OFFICE HOURS: HOW A STEP MEANDER GROWS AT FIXED WAVELENGTH

Student: I want the late shape of a meandering step during growth. The claim I have to defend is that the amplitude follows t^(1/2) at fixed wavelength. Where do I start?

Lecturer: With premises.

(a) The surface descends towards +x. All steps have the same shape and are spaced by L along x. One step sits at x = X(y,t) = ΩFLt + z(y,t), the next at X + L. Here F is the flux in atoms per area and time, Ω the area per surface site, and z has zero mean over y.
(b) Adatoms diffuse on the terraces with constant D. There is no desorption, no island nucleation, no diffusion along step edges and no noise. The adatom density c is quasi-steady and dilute, Ωc ≪ 1.
(c) The model is one-sided. A step exchanges atoms with the lower terrace in front of it and none with the upper terrace behind it.
(d) In front of the step, c = c_s = c_eq(1 + Γκ), with constant Γ = Ωγ/(k_B T), isotropic stiffness γ and curvature κ = −z_yy/(1 + z_y²)^(3/2), positive at a forward bulge.
(e) L is small against the distances in y over which the step shape changes. The forced and the capillary currents are each kept to leading order in L.

Subscripts y, t, z and u denote derivatives.

Student: Then the step velocity is the diffusion flux at the edge. Why not compute it directly?

Lecturer: Because conservation gives it with less work. Let j = −D∇c, so ∇·j = F. Integrate this over the terrace at fixed y, from x = X to X + L. Both limits have slope z_y, hence

FL = [j_x − z_y j_y] at X+L − [j_x − z_y j_y] at X + Q_y,

where Q is the integral of j_y over the terrace width. The first bracket vanishes by (c). Minus the second bracket is the number of atoms entering the step per unit y and time, which equals X_t/Ω. So X_t = ΩFL − ΩQ_y, and

z_t = −J_y, with J = ΩQ.   (1)

Student: You still need c to get Q.

Lecturer: Use u = x − X. At fixed x, the y-derivative becomes ∂_y − z_y ∂_u. To leading order in L the diffusion equation is

D(1 + z_y²) c_uu = −F.

The no-flux condition at u = L is (1 + z_y²)c_u − z_y c_y = 0, with c_y now taken at fixed u. The problem is linear, so split c into a part driven by F and a part driven by c_s.

The forced part vanishes at u = 0 and has zero u-derivative at u = L to leading order:

c_F = F(Lu − u²/2) / [D(1 + z_y²)].

Its current along y is D z_y ∂_u c_F. Integrated over u this gives (FL²/2) z_y/(1 + z_y²).

The capillary part has no source:

c_cap = c_s + u z_y (c_s)_y/(1 + z_y²).

It satisfies the no-flux condition to leading order. Its current is −D[(c_s)_y − z_y² (c_s)_y/(1 + z_y²)] = −D(c_s)_y/(1 + z_y²), and the integral multiplies this by L.

Define K = −κ = z_yy/(1 + z_y²)^(3/2). Then (c_s)_y = −c_eq Γ K_y, and

J = (A z_y + B K_y)/(1 + z_y²), A = ΩFL²/2, B = ΩDL c_eq Γ.   (2)

Student: Why should that make a meander grow? Diffusion smooths things.

Lecturer: Look at the sign. For small slopes, (1) and (2) give z_t = −A z_yy − B z_yyyy. A mode cos(ky) grows at the rate

σ = Ak² − Bk⁴.

The A term drives atoms towards the forward bulges, since J has the sign of z_y. With ℓ = √(B/A), the rate is positive for k < 1/ℓ and largest at k = 1/(√2 ℓ). The fastest wavelength is therefore

W_max = 2π√2 ℓ.   (3)

Student: Fine, that is the start. Later the wavelength could change, and then your exponent is in doubt.

Lecturer: So fix the class of solutions. Take profiles of period W with mirror symmetry about each extremum, and with forward and backward halves alike: z(y + W/2) = −z(y). Equations (1) and (2) have no explicit y, and they keep their form under y → −y and under z → −z. With a unique solution for given initial data, these symmetries persist. That is the meaning of "without coarsening" here: W is a premise, and perturbations that break the period are excluded.

THE FLANK

Student: Then put y = 0 in the middle of a rising flank, with the crest at W/4. How do you solve a nonlinear equation there?

Lecturer: By exchanging the roles of y and z. On the flank, z rises monotonically with y, so y(z,t) exists. Differentiating z(y(z,t),t) = z gives

z_y = 1/y_z and z_t = −y_t/y_z.

Suppose the stiffness term can be dropped on the flank; I will test that below. Then J = A z_y/(1 + z_y²) = A y_z/(1 + y_z²). Since J_y = J_z/y_z, equation (1) becomes

y_t = A ∂_z [y_z/(1 + y_z²)].

At large slope, y_z² ≪ 1, and this reduces to

y_t = A y_zz.   (4)

The nonlinear equation for z is a linear diffusion equation for y.

Student: So if stiffness is absent altogether, I let the flank reach y = ±W/4 at z = ±∞?

Lecturer: Yes. The solution of (4) that depends on z/√t and has those limits is

y = (W/4) erf[z/(2√(At))], or z = 2√(At) erfinv(4y/W) for |y| < W/4.   (5)

At each fixed y, the height grows as t^(1/2).

Student: But erfinv diverges at ±1. Your crest is infinitely high at any t > 0. You cannot call that an amplitude.

Lecturer: Correct, and this is why stiffness has to enter. It rounds the crest, and the rounded cap occupies a finite width. The flank then ends before W/4. We need that width.

THE ROUNDED CAP

Student: Why would the cap have a fixed width while everything else grows?

Lecturer: Look for a solution whose flank height grows as √t. Its flank slope also grows as √t, so the flank current A/z_y falls as t^(−1/2). In the cap the slopes are finite, and J tends to zero. By (2) the leading cap shape therefore obeys A z_y + B K_y = 0, which integrates to

ℓ²K = z₀ − z,   (6)

with a constant z₀. Write z_y = tan θ, so K = (sin θ)_y. Multiply (6) by z_y. The left side becomes −ℓ²(cos θ)_y, the right side −[(z − z₀)²/2]_y. Hence

ℓ² cos θ = (z − z₀)²/2 + C.   (7)

Student: You have a free constant C, so the width is still arbitrary.

Lecturer: The join to the flank fixes it. Let p = y_z, which is small near the join. From the definition of K,

K = −p_z/(1 + p²)^(3/2),

so there K ≈ −p_z and K_y ≈ −p_zz/p. Equation (2) becomes

J = A p − B p p_zz.   (8)

Scale with P = Ap/J and measure z in units of √(BJ)/A. Across this thin layer J is constant to leading order, and (8) reads P'' = 1 − 1/P. On the flank side P → 1 and P' → 0. Multiplying by P' and integrating gives

P'²/2 = P − ln P − 1.

In the original variables this is

p_z² = (2/ℓ²) { p − (J/A)[1 + ln(Ap/J)] }.

Equation (7), with cos θ ≈ p near the vertical, gives p_z² = (2/ℓ²)(p − C/ℓ²). Comparison in the overlap J/A ≪ p ≪ 1 shows that C/ℓ² is of order (J/A) ln(Ap/J), which tends to zero with J. So C = 0 at late times.

Student: And the stiffness term you dropped on the flank?

Lecturer: Equation (8) answers that too. The ratio of the stiffness term to the driving term is −ℓ²p_zz. For a flank profile in z/√t, p scales as t^(−1/2) and each z-derivative adds another t^(−1/2). The ratio falls as t^(−3/2), so dropping it was consistent.

Student: Then give me the width.

Lecturer: With C = 0, set s = (z − z₀)/(√2 ℓ). Then cos θ = s², with s = 0 at the foot of the cap and s = 1 at the crest. The cap height is √2 ℓ. Its half-width is the integral of cot θ over z:

w = √2 ℓ I, I = ∫₀¹ s²/√(1 − s⁴) ds = √π Γ(3/4)/Γ(1/4) = 0.5991.   (9)

Here Γ( ) is the gamma function. The half-width depends on ℓ and not on t.

MATCHING CAP AND FLANK

Student: So the flank ends at y_f = W/4 − w. What sets how fast the cap rises?

Lecturer: Conservation again. Let the foot of the cap be at z₀ = H(t). At leading order the cap moves up rigidly, so z_t = H_t throughout it. At the crest J = 0 by mirror symmetry. Integrating (1) from y_f to W/4 gives

w H_t = J(y_f) = A y_z at z = H.   (10)

The flank must solve (4) for |z| < H with y = ±y_f at z = ±H. Try

y = y_f erf[z/(2√(At))]/erf(η), H = 2η√(At),   (11)

with constant η. This solves (4) and meets both end conditions. At the top,

A y_z = √(A/t) y_f exp(−η²)/[√π erf(η)], and w H_t = √(A/t) w η.

The time dependence cancels in (10), leaving

√π η exp(η²) erf(η) = y_f/w = W/(4w) − 1.   (12)

Student: Does that have a solution, and just one?

Lecturer: For η > 0 the left side is a product of positive increasing functions. It runs from 0 to ∞, so (12) has one positive root for each W > 4w. Inverting (11) gives the result:

z = 2√(At) erfinv[erf(η) y/(W/4 − w)] for |y| < W/4 − w,   (13)
H = 2η√(At).

The crest lies at H + √2 ℓ at this order of matching. Since √2 ℓ is constant, the leading growth of the amplitude is 2η√(At), which is the t^(1/2) law.

Student: I was told the flank formula was the one with 4y/W.

Lecturer: That is the limit of a narrow cap. For w/W → 0 the right side of (12) diverges, so η → ∞, erf(η) → 1 and W/4 − w → W/4. Equation (13) then becomes (5). At finite w, (13) supplies both the flank width and a finite amplitude.

Student: You used conservation at the cap. I would like a check on the whole quarter wave.

Lecturer: The area under the profile from y = 0 to W/4 must increase at the rate J(0). To leading order this area is the integral of z y_z from z = 0 to H, plus wH. Insert (11), put q = z/(2√(At)), and divide the rate equation by w√(A/t):

(y_f/w) [∫₀^η (2q/√π) exp(−q²) dq]/erf(η) + η = (y_f/w)/[√π erf(η)].

The integral is [1 − exp(−η²)]/√π. What remains is (12), so the balance closes.

NUMBERS FOR A COPPER VICINAL

Student: Put it on a vicinal Cu(100) surface after tens of monolayers.

Lecturer: We take a one-sided model of such a surface. The assumed step spacing is L = 2 nm and the assumed meander wavelength W = 40 nm. We also assume that W is the fastest wavelength (3), which fixes ℓ. The time t counts from the start of deposition, when the step is a cosine of wavelength W with the assumed amplitude a = 0.1 nm. The deposition rate is ΩF = 0.02 monolayers per second.

At the fastest wavelength σ = A/(4ℓ²). After 90 monolayers σt = 2.22, and the largest slope, (2πa/W) exp(σt), is still 0.145. The step is then in the small-slope stage, and (13) does not apply. We therefore continue the deposit to ΩFt = 2000 monolayers. No measured property of copper enters, so the results belong to the model.

Student: Then A needs no diffusion constant.

Lecturer: Right. At = (ΩFt)L²/2, so the calculation runs as follows.

Time: t = 1.00 × 10⁵ s.
Driving coefficient: A = 0.0400 nm²/s, and √(At) = 63.2 nm.
Capillary length: ℓ = W/(2π√2) = 4.50 nm.
Cap half-width from (9): w = 3.81 nm.
Flank half-width: W/4 − w = 6.19 nm.
Right side of (12): 1.62; its root: η = 0.744.
Leading amplitude: H = 2η√(At) = 94.1 nm.

Student: Is the slope large enough, L small enough and t late enough?

Lecturer: The flank is least steep at y = 0, because y_z in (11) is largest at z = 0. The slope there is √(πAt) erf(η)/y_f = 12.8. The term y_z² dropped in (4) is therefore at most 0.00609 on the flank, and it falls as 1/t. The terrace ratio is L/ℓ = 0.444, and the cap height compared with H is √2 ℓ/H = 0.0677. At the rate σ the largest slope reaches 1 after the time ln(W/(2πa))/σ, which is 0.0842 of t. The derivation takes all four numbers to zero, so H is a leading-order estimate for this model and carries no error bound from these steps.

Student: And if I deposit twice as much at the same wavelength?

Lecturer: Then At doubles while η, w and W stay fixed. The leading amplitude rises by a factor √2, to 133 nm.

The plot below shows the leading-order step profile from the middle of the flank to the crest after 2000, 4000 and 8000 monolayers, with L = 2 nm and W = 40 nm held fixed. The flank (13) stretches with each doubling of the deposit, while the rounded cap to the right of the vertical line is carried upwards with its width and shape unchanged.

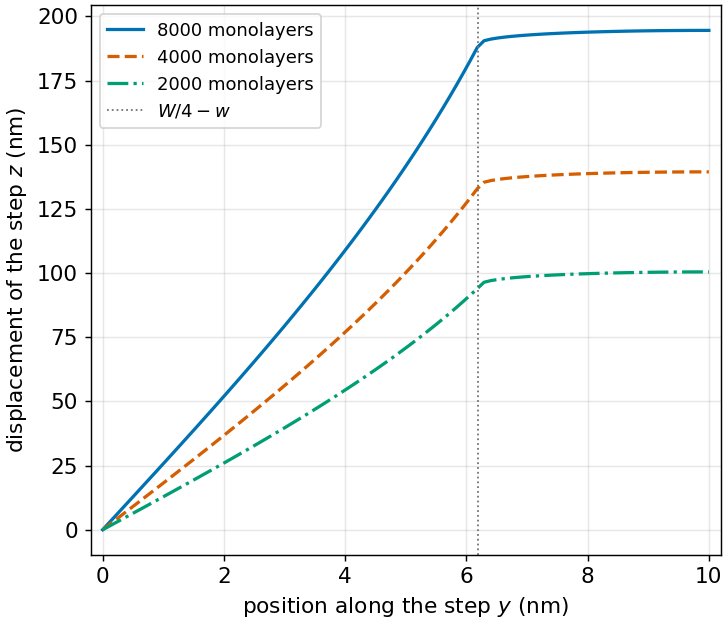

